# Interpoly-field bound on the programmable window of a floating-gate cell

## Statement to be proved

A floating gate is separated from the channel by a tunnel dielectric (subscript $t$) and from the control gate by an interpoly dielectric (subscript $i$). The two layers have thicknesses $t_t$ and $t_i$, absolute permittivities $\varepsilon_t$ and $\varepsilon_i$, and areas $A_t$ and $A_i$. The magnitude of the interpoly field may not exceed $E_{i,\max}$. Let $E_{t,f}$ be the final tunnel field, that is, the field at the end of the programming pulse with the gate voltage still applied. Then the rise of the threshold voltage above that of the neutral cell obeys

$$\Delta V_T\le t_i\left[E_{i,\max}-E_{t,f}\,\frac{\varepsilon_tA_t}{\varepsilon_iA_i}\right].$$

## 1. Premises and conventions

**P1. Electrodes.** The control gate and the floating gate are ideal conductors at potentials $V_G$ and $V_F$. The channel surface is an equipotential at $\psi$. Contact potentials are set to zero. The floating gate carries the net charge $Q$, which is negative when excess electrons are stored. The neutral cell has $Q=0$.

**P2. Dielectrics and flux.** Both dielectrics are linear and free of charge, and the field in each is uniform over its area and across its thickness. All the electric flux of the floating gate passes through $A_t$ or $A_i$. Parasitic flux to neighbouring cells, to source and drain, and through edges and corners is set to zero.

**P3. Threshold.** The channel is at threshold when its surface potential and the tunnel field take the values $\psi_{\rm th}$ and $E_{\rm th}$. These are fixed by the channel and the read conditions and do not depend on $Q$. The charge $Q$ does not change between the end of a pulse and the read operation.

**P4. Field limit.** An operation is admissible if $|E_i|\le E_{i,\max}$ at every instant. Within this limit no charge crosses the interpoly dielectric.

**P5. Injection.** During programming the channel is held at $\psi=0$. For $E_t>0$, electrons enter the floating gate uniformly over $A_t$ with a current density of Fowler–Nordheim form,

$$J(E_t)=aE_t^2\,e^{-B/E_t},$$

where $a$ and $B$ are positive constants. The charge is treated as a continuous variable, and the fields follow it quasistatically.

**Signs.** The field $E_i$ is positive when it points from the control gate to the floating gate. The field $E_t$ is positive when it points from the floating gate to the channel. A positive $E_t$ therefore drives electrons from the channel toward the floating gate.

**Geometry.** The floating gate has a rectangular footprint of width $w$ and length $\ell$. In a wrapped cell the control gate covers its top and also its two side walls of length $\ell$, over a height $h$. Under P2,

$$A_t=w\ell,\qquad A_i=(w+2h)\,\ell,\qquad \frac{A_i}{A_t}=1+\frac{2h}{w}.$$

A flat cell has $h=0$ and hence $A_i=A_t$.

**Abbreviations.** Define the two capacitances, the flux ratio $\kappa$ and a length $d$ by

$$C_t=\frac{\varepsilon_tA_t}{t_t},\qquad C_i=\frac{\varepsilon_iA_i}{t_i},\qquad \kappa=\frac{\varepsilon_tA_t}{\varepsilon_iA_i},\qquad d=t_t+\kappa t_i. \tag{1}$$

Since $C_t/C_i=\kappa t_i/t_t$, the gate coupling ratio is $\alpha_G=C_i/(C_i+C_t)=t_t/d$.

## 2. The two electrostatic relations

The fields are uniform, so each equals the voltage across its layer divided by the thickness:

$$E_i=\frac{V_G-V_F}{t_i},\qquad E_t=\frac{V_F-\psi}{t_t}.$$

Adding the two voltage drops eliminates $V_F$:

$$V_G-\psi=t_iE_i+t_tE_t. \tag{2}$$

Next apply Gauss's law to a closed surface that lies just outside the floating gate. On the tunnel side a positive field leaves the surface, and the outward displacement flux is $+\varepsilon_tA_tE_t$. On the interpoly side a positive field enters the surface, and the outward flux is $-\varepsilon_iA_iE_i$. By P2 there is no further flux, and the enclosed free charge is $Q$. Hence

$$Q=\varepsilon_tA_tE_t-\varepsilon_iA_iE_i. \tag{3}$$

Equations (2) and (3) hold at any bias, so they apply both during a pulse and during a read.

## 3. Threshold shift produced by the stored charge

Solve (3) for the interpoly field and multiply by $t_i$:

$$t_iE_i=\kappa t_iE_t-\frac{Q}{C_i}.$$

Insert this into (2) and use the definition of $d$:

$$V_G=\psi+d\,E_t-\frac{Q}{C_i}. \tag{4}$$

By P3 the threshold voltage is the value of $V_G$ at which $\psi=\psi_{\rm th}$ and $E_t=E_{\rm th}$:

$$V_T(Q)=\psi_{\rm th}+d\,E_{\rm th}-\frac{Q}{C_i}.$$

The first two terms do not depend on $Q$ and together form the threshold voltage of the neutral cell. Subtracting them gives

$$\Delta V_T\equiv V_T(Q)-V_T(0)=-\frac{Q}{C_i}. \tag{5}$$

Stored electrons thus raise the threshold.

The appearance of $C_i$, and not of the total capacitance, can be checked by writing (3) in terms of potentials, $Q=C_t(V_F-\psi)+C_i(V_F-V_G)$. This gives

$$V_F=\frac{C_i\,(V_G+Q/C_i)+C_t\psi}{C_i+C_t}.$$

The gate voltage and the charge act on $V_F$ through the combination $V_G+Q/C_i$. To restore the floating-gate potential that belongs to threshold, the gate voltage must change by $-Q/C_i$, in agreement with (5).

## 4. The bound

Substitute Gauss's law (3) into (5):

$$\Delta V_T=\frac{t_i}{\varepsilon_iA_i}\left(\varepsilon_iA_iE_i-\varepsilon_tA_tE_t\right)=t_i\,(E_i-\kappa E_t). \tag{6}$$

This identity links the two fields at any instant to the threshold shift that would be read if the charge were frozen at that instant. Neither $V_G$ nor $\psi$ appears in it.

Evaluate (6) at the end of the programming pulse, where $E_t=E_{t,f}$. By P3 the charge present then is the charge that is read. By P4 the interpoly field then satisfies $E_i\le E_{i,\max}$. Since $t_i>0$, the right side of (6) increases with $E_i$, and replacing $E_i$ by its limit gives

$$\boxed{\;\Delta V_T\le\Delta V_{\max}\equiv t_i\left[E_{i,\max}-E_{t,f}\,\frac{\varepsilon_tA_t}{\varepsilon_iA_i}\right]\;} \tag{7}$$

Equality holds when the interpoly field is at its limit at the end of the pulse. The derivation used P1 to P4, so (7) is independent of the injection law and of the shape of the pulse.

Multiplying (7) by $C_i$ expresses the same result as a limit on the stored charge:

$$-Q\le\varepsilon_iA_iE_{i,\max}-\varepsilon_tA_tE_{t,f}. \tag{8}$$

The first term is the largest flux that the interpoly dielectric may deliver to the floating gate. The second is the flux that must continue to the channel to sustain the tunnel field. The difference is the flux available to end on stored electrons.

## 5. The bound can be attained

Inequality (7) was obtained from the last instant of the pulse. To show that it is the best possible bound, we construct a pulse that reaches $\Delta V_{\max}$ and respects P4 at all earlier times. Premise P5 is used from here on in this section.

**Fields at a given gate voltage.** With $\psi=0$, equations (4) and (5) give the tunnel field. Equation (6), in the form $E_i=\Delta V_T/t_i+\kappa E_t$, then gives the interpoly field:

$$E_t=\frac{V_G-\Delta V_T}{d},\qquad E_i=\frac{\kappa V_G+(t_t/t_i)\,\Delta V_T}{d}. \tag{9}$$

At constant $V_G$, a rising threshold lowers the tunnel field and raises the interpoly field.

**Rate of programming.** Let $\tau$ denote time. Electrons arrive through the tunnel dielectric and none leave through the interpoly dielectric, so $dQ/d\tau=-A_tJ$. With (5) and $A_t/C_i=\kappa t_i/\varepsilon_t$,

$$r\equiv\frac{d\,\Delta V_T}{d\tau}=\frac{\kappa t_i}{\varepsilon_t}\,J(E_t)>0. \tag{10}$$

The threshold therefore rises throughout the pulse. By (9), the interpoly field rises as well whenever $V_G$ is constant or increasing, and its largest value occurs at the end of the pulse.

**Solution for a constant gate voltage.** Differentiate the first of equations (9) and insert (10):

$$\frac{dE_t}{d\tau}=-kE_t^2\,e^{-B/E_t},\qquad k=\frac{a\kappa t_i}{\varepsilon_td}.$$

Put $u=e^{B/E_t}$. Then

$$\frac{du}{d\tau}=-\frac{B}{E_t^2}\,u\,\frac{dE_t}{d\tau}=kB,$$

so $u$ grows linearly in time. With the initial tunnel field $E_0$,

$$E_t(\tau)=\frac{B}{\ln\!\left(e^{B/E_0}+kB\tau\right)}. \tag{11}$$

The field falls monotonically and reaches any chosen value $E_{t,f}$ between zero and $E_0$ after the finite time

$$\tau_p=\frac{e^{B/E_{t,f}}-e^{B/E_0}}{kB}. \tag{12}$$

**The pulse that reaches the bound.** Suppose $E_{t,f}>0$ and $\Delta V_{\max}>0$. Apply to a neutral cell the constant voltage

$$V_G^{*}=t_tE_{t,f}+t_iE_{i,\max}=d\,E_{t,f}+\Delta V_{\max}. \tag{13}$$

By (9) the initial tunnel field is $E_0=V_G^{*}/d=E_{t,f}+\Delta V_{\max}/d$. This exceeds $E_{t,f}$, so (12) gives a positive pulse length. At the time $\tau_p$, equation (2) gives $E_i=E_{i,\max}$ and equation (9) gives $\Delta V_T=\Delta V_{\max}$. Before that time the interpoly field rises from the positive value $\kappa E_0$ and stays below its limit. The pulse is admissible, and (7) is attained.

**The final field and the programming speed.** The derivative $dJ/dE_t=a(2E_t+B)e^{-B/E_t}$ is positive. Requiring a rate of at least $r_0$ at the end of the pulse is therefore equivalent to requiring $E_{t,f}\ge E_r$, where by (10)

$$J(E_r)=J_0\equiv\frac{\varepsilon_tr_0}{\kappa t_i}.$$

With $x=B/(2E_r)$ this condition becomes $xe^x=(B/2)\sqrt{a/J_0}$. Its positive solution is given by the principal branch $W_0$ of the Lambert function, so

$$E_r=\frac{B}{2\,W_0\!\left(\tfrac{B}{2}\sqrt{a/J_0}\right)}. \tag{14}$$

The right side of (7) decreases with $E_{t,f}$, so such a pulse obeys $\Delta V_T\le t_i(E_{i,\max}-\kappa E_r)$. In a given cell, a higher required final rate lowers the bound.

## 6. Consequences

**(a) Condition for a threshold above neutral.** For $E_{t,f}>0$, the bound (7) is positive when

$$\frac{\varepsilon_iA_i}{\varepsilon_tA_t}>\frac{E_{t,f}}{E_{i,\max}}. \tag{15}$$

If (15) fails, no admissible pulse with that final tunnel field leaves the cell above neutral. The thicknesses do not appear in (15), so changing them at fixed fields cannot change the sign of the bound.

**(b) Flat cell with equal permittivities.** Here $\kappa=1$, and (6) becomes

$$\Delta V_T=t_i\,(E_i-E_t). \tag{16}$$

Programming to any threshold above neutral requires $E_i>E_t$: the layer that has to block the current must carry a higher field than the layer that has to pass it. With $E_i\le E_t$, the threshold of a positively charged cell can rise as far as the neutral value and no further.

**(c) Wrapped cell.** With equal permittivities and $A_i=3A_t$, the flux ratio is $\kappa=1/3$, and

$$\Delta V_T\le t_i\left(E_{i,\max}-\tfrac13E_{t,f}\right). \tag{17}$$

A threshold above neutral now requires $E_i>E_t/3$. Area and permittivity enter (7) through their product, so a flat cell with $\varepsilon_i=3\varepsilon_t$ has the same bound at the same $t_i$, $E_{i,\max}$ and $E_{t,f}$.

**(d) Dependence on the dimensions.** At fixed fields and fixed $\kappa$, the bound is proportional to $t_i$ and independent of $t_t$. Both thicknesses enter the gate voltage (13). As $\kappa\to0$ the bound rises toward $t_iE_{i,\max}$, which no increase of area or permittivity can exceed at the same thickness and field limit.

**(e) Full window.** Let an erase pulse end with the tunnel field $E_t=-E_{t,e}$, where $E_{t,e}>0$. Identity (6) still holds, and P4 gives $E_i\ge-E_{i,\max}$. The erased state therefore obeys $\Delta V_T\ge-t_i(E_{i,\max}-\kappa E_{t,e})$. Subtracting this from (7) bounds the separation of the programmed and erased thresholds:

$$V_T^{\rm prog}-V_T^{\rm erase}\le t_i\left[2E_{i,\max}-\kappa\,(E_{t,f}+E_{t,e})\right]. \tag{18}$$

## 7. Numerical illustration: a wrapped NAND cell

**Data.** Take a model cell with $w$ = 100 nm, $\ell$ = 100 nm and $h$ = 100 nm, so that $A_i=3A_t$. The programming pulse starts from the neutral state and is to end at $E_{t,f}$ = 1.0 V/nm. The following parameters are assumed, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Tunnel thickness $t_t$ | 8 nm |
| Interpoly thickness $t_i$ | 12 nm |
| Relative permittivity of both layers | 4 |
| Interpoly field limit $E_{i,\max}$ | 0.7 V/nm |
| Injection prefactor $a$ | 10⁻⁶ A/V² |
| Injection field constant $B$ | 25 V/nm |

**Cell constants.** From (1), $\kappa=1/3$ and $d$ = 12 nm, and the coupling ratio is $\alpha_G$ = 0.667. Condition (15) demands an area ratio above 1.43, which the ratio 3 satisfies.

**The bound.** The first term of (17) is $t_iE_{i,\max}$ = 8.40 V. The term that sustains the tunnel field is $t_iE_{t,f}/3$ = 4 V. Their difference is the largest threshold rise above neutral:

**$\Delta V_{\max}$ = 4.40 V.**

In the charge form (8), the interpoly flux at its limit corresponds to 4640 elementary charges and the tunnel flux to 2210. The floating gate can thus store at most 2430 excess electrons at this final field.

**The pulse that attains it.** Equation (13) gives $V_G^{*}$ = 16.4 V. The state of the cell at the two ends of the pulse follows from (9), with $V_F=t_tE_t$.

| Quantity | Start of pulse | End of pulse |
|---|---|---|
| $\Delta V_T$ (V) | 0 | 4.40 |
| $V_F$ (V) | 10.9 | 8 |
| $E_t$ (V/nm) | 1.37 | 1 |
| $E_i$ (V/nm) | 0.456 | 0.700 |

By (12) the pulse lasts $\tau_p$ = 0.306 ms, and by (10) the threshold is rising at 1.57 V/ms when it ends. The interpoly field stays below the tunnel field during the whole pulse. If an erase pulse ends at a tunnel field of the same magnitude, (18) limits the full window to 8.80 V.

**The same cell without the wrap.** Set $h=0$ and keep the other parameters. At the same final tunnel field, (7) gives a bound of −3.60 V, which is negative, so the flat cell cannot end above neutral. By (16), matching the rise of the wrapped cell at that tunnel field would take $E_i$ = 1.37 V/nm, above both the tunnel field and the interpoly limit. Matching it within the limit would require a final tunnel field of at most 0.333 V/nm. By (10), the final programming rate would then be at most 1.01 × 10⁻¹⁹ V/s, against 1570 V/s for the wrapped cell.

The area ratio $A_i/A_t$ is varied in the figure, which shows the bound (7) for three final tunnel fields, with equal permittivities, $t_i$ = 12 nm and $E_{i,\max}$ = 0.7 V/nm. For $E_{t,f}$ = 1.0 V/nm the bound starts at −3.60 V for the flat cell, crosses zero at the ratio 1.43 set by (15), and reaches 4.40 V for the wrapped cell. Further area brings ever smaller gains as the curves rise toward $t_iE_{i,\max}$ = 8.40 V, and a higher final tunnel field lowers the bound at every ratio.

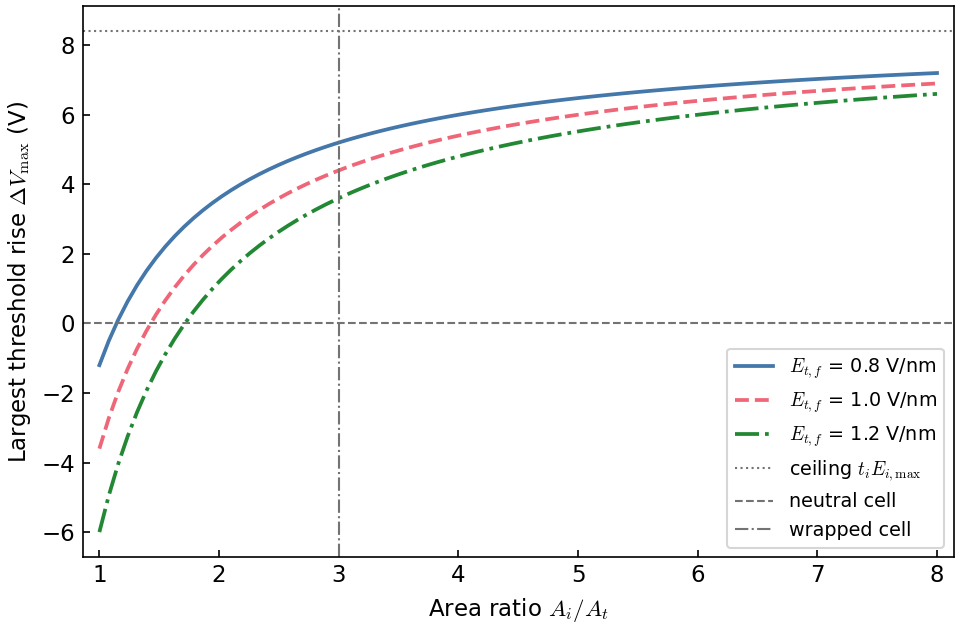

